# Carbon pairs in Si:C: composition and pair ratio from two neighbour counts

## The problem

I have two readings from simulated, fully substitutional Si:C layers on the diamond lattice. The cells are periodic, without vacancies or interstitials, so every site has four nearest neighbours. The readings are made for this exercise and rounded as data are.

| Reading | Value | Standard error |
|---|---|---|
| $f$: fraction of C atoms with at least one C nearest neighbour | 2.38 percent | 0.06 percent |
| $b$: fraction of all nearest-neighbour bonds that are C–C | 9.0 × 10⁻⁵ | 3 × 10⁻⁶ |

The two readings come from separate sets of cells grown under the same model conditions, and I take their errors as independent.

I want the carbon site fraction $x$ and the probability $p$ that a given neighbour of a C atom is also C. Their ratio $r=p/x$ compares the layer with a random alloy of the same composition: $r=1$ is the random value, and $r<1$ means C–C avoidance.

## The forward model

**Bonds.** For $N$ sites there are $4N/2=2N$ bonds. The $Nx$ carbon atoms have $4p$ carbon neighbours each on average. Summing over them counts every C–C bond twice, so there are $2Nxp$ such bonds, and

$$b=\frac{2Nxp}{2N}=xp .$$

**Atoms with a partner.** Here I add a premise: around a C atom, the four neighbours are occupied independently, each by C with probability $p$. No C neighbour at all then has probability $(1-p)^4$, so

$$f=1-(1-p)^4 .$$

**Random reference.** If every site is occupied independently by C with probability $x$, then $p=x$ and

$$f_{\rm rand}=1-(1-x)^4,\qquad b_{\rm rand}=x^2 .$$

The two fractions have different denominators: $f$ is counted per carbon atom, $b$ per bond of the whole lattice.

## First attempt: is the layer random?

Under the random hypothesis each reading gives the composition by itself:

$$x_f=1-(1-f)^{1/4},\qquad x_b=\sqrt b .$$

I get $x_f=$ 0.600 percent and $x_b=$ 0.949 percent. To first order, the standard error of their difference is

$$\sigma_D=\sqrt{\left[\frac{\sigma_f}{4(1-f)^{3/4}}\right]^2+\left[\frac{\sigma_b}{2\sqrt b}\right]^2},$$

which is 0.0220 percent. The difference is 15.8 times as large, so I reject the random hypothesis. Neither number may then be read as the composition. In the model with $p\neq x$, $x_f$ equals $p$, and $x_b=\sqrt{xp}$ is the geometric mean of $x$ and $p$.

The lines of the two readings cross below the random line $p=x$, and they meet that line at two different compositions, $x_f$ and $x_b$. Each shows the neighbour probability $p$ that one reading allows at a carbon fraction $x$, with $f$ held at 2.38 percent and $b$ at 9.0 × 10⁻⁵.

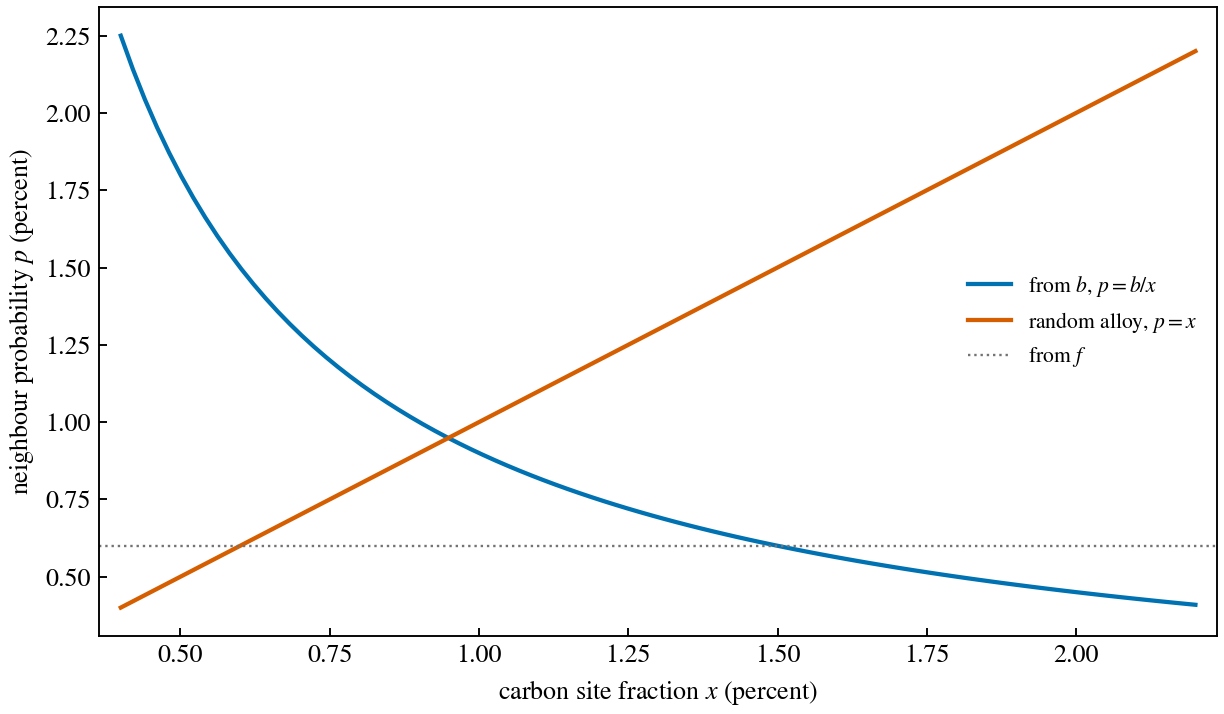

## Inversion

The equation for $f$ contains $p$ alone. I solve it first and put the result into $b=xp$:

$$p=1-(1-f)^{1/4},\qquad x=\frac bp,\qquad r=\frac px=\frac{p^2}{b}.$$

The readings give

- $p=$ 0.600 percent,
- $x=$ 1.50 percent,
- $r=$ 0.401.

Within the model, a neighbour of a C atom is C with 0.401 times the random probability. At the inferred composition the comparison reads:

| Quantity | Layer | Random reference |
|---|---|---|
| C atoms with a C neighbour | 2.38 percent | 5.86 percent |
| C–C share of all bonds | 9.0 × 10⁻⁵ | 2.25 × 10⁻⁴ |

## How the errors carry through

Differentiating $p(f)$ gives

$$\frac{dp}{df}=\frac{1}{4(1-f)^{3/4}}=\frac{1}{4(1-p)^3}.$$

I write $u=\sigma_p/p$ and $v=\sigma_b/b$ for the relative standard errors. The logarithms of $x=b/p$ and $r=p^2/b$ give

$$\frac{dx}{x}=\frac{db}{b}-\frac{dp}{p},\qquad \frac{dr}{r}=2\frac{dp}{p}-\frac{db}{b}.$$

With independent readings the cross terms between $dp$ and $db$ average to zero. To first order in the errors,

$$\left(\frac{\sigma_x}{x}\right)^2=u^2+v^2,\qquad \left(\frac{\sigma_r}{r}\right)^2=4u^2+v^2,$$

$$\frac{\operatorname{cov}(x,r)}{xr}=-(2u^2+v^2).$$

Here $u=$ 2.54 percent and $v=$ 3.33 percent, which leads to

- $\sigma_p=$ 0.015 percent,
- $\sigma_x=$ 0.063 percent,
- $\sigma_r=$ 0.024,
- a correlation coefficient between $x$ and $r$ of −0.94.

The negative correlation means that an overestimated composition comes with an underestimated pair ratio. Their product $xr=p$ does not contain $b$, and its relative error is just $u$.

The reading $f$ supplies 70 percent of the variance of $r$, because $p$ enters squared. Halving $\sigma_f$ therefore reduces $\sigma_r$ more than halving $\sigma_b$ does.

As a check on the signs, I raise one reading at a time by its standard error and repeat the full inversion:

| Readings | $p$ (percent) | $x$ (percent) | $r$ |
|---|---|---|---|
| as given | 0.600 | 1.50 | 0.401 |
| $f$ raised | 0.616 | 1.46 | 0.421 |
| $b$ raised | 0.600 | 1.55 | 0.388 |

**Rounding.** Rounding moves $f$ by at most 0.005 percent and $b$ by at most 5 × 10⁻⁷. Since $r$ rises with $f$ and falls with $b$, its extremes lie at opposite corners of this rounding box: $r$ stays between 0.397 and 0.404. For $x$ the directions are reversed, and it stays between 1.49 and 1.51 percent.

## What rests on the independence premise

I now drop the independence of the four neighbours and keep $b=xp$, which did not use it. Let $n$ be the number of C neighbours of a C atom. Atoms with $n=0$ contribute nothing to the mean $\langle n\rangle=4p$, and the others contribute between 1 and 4 each. Hence

$$f\le 4p\le 4f,\qquad \frac{f^2}{16b}\le r\le\frac{f^2}{b}.$$

For the central readings, $r$ may then lie anywhere between 0.393 and 6.29 as far as these bounds tell. This interval contains 1. The two conclusions thus have different standing:

- The rejection of the random alloy stands without the extra premise, since independence is part of the random hypothesis itself.
- The sign of the deviation, avoidance rather than clustering, does need it.

A separate measurement of $x$ removes this need, because $b=xp$ gives $r=b/x^2$ directly. If that composition has relative standard error $w$, independent of $b$, then to first order

$$\left(\frac{\sigma_r}{r}\right)^2=v^2+4w^2 .$$

## Answer and closure

Under the independence premise, the layer has $x=$ 1.50 ± 0.063 percent and $r=$ 0.401 ± 0.024, with the correlation given above.

I made the readings from $x=$ 1.5 percent and $p=$ 0.6 percent, hence $r=$ 0.400, by evaluating the forward model and rounding. The standard errors were assigned, and no random scatter was added. Both original parameters, $x$ and $r$, lie inside their rounding intervals, so the inversion returns what went in. At 1.5 percent carbon the random reference itself is 5.87 percent of C atoms with a C neighbour and a C–C bond fraction of 2.25 × 10⁻⁴.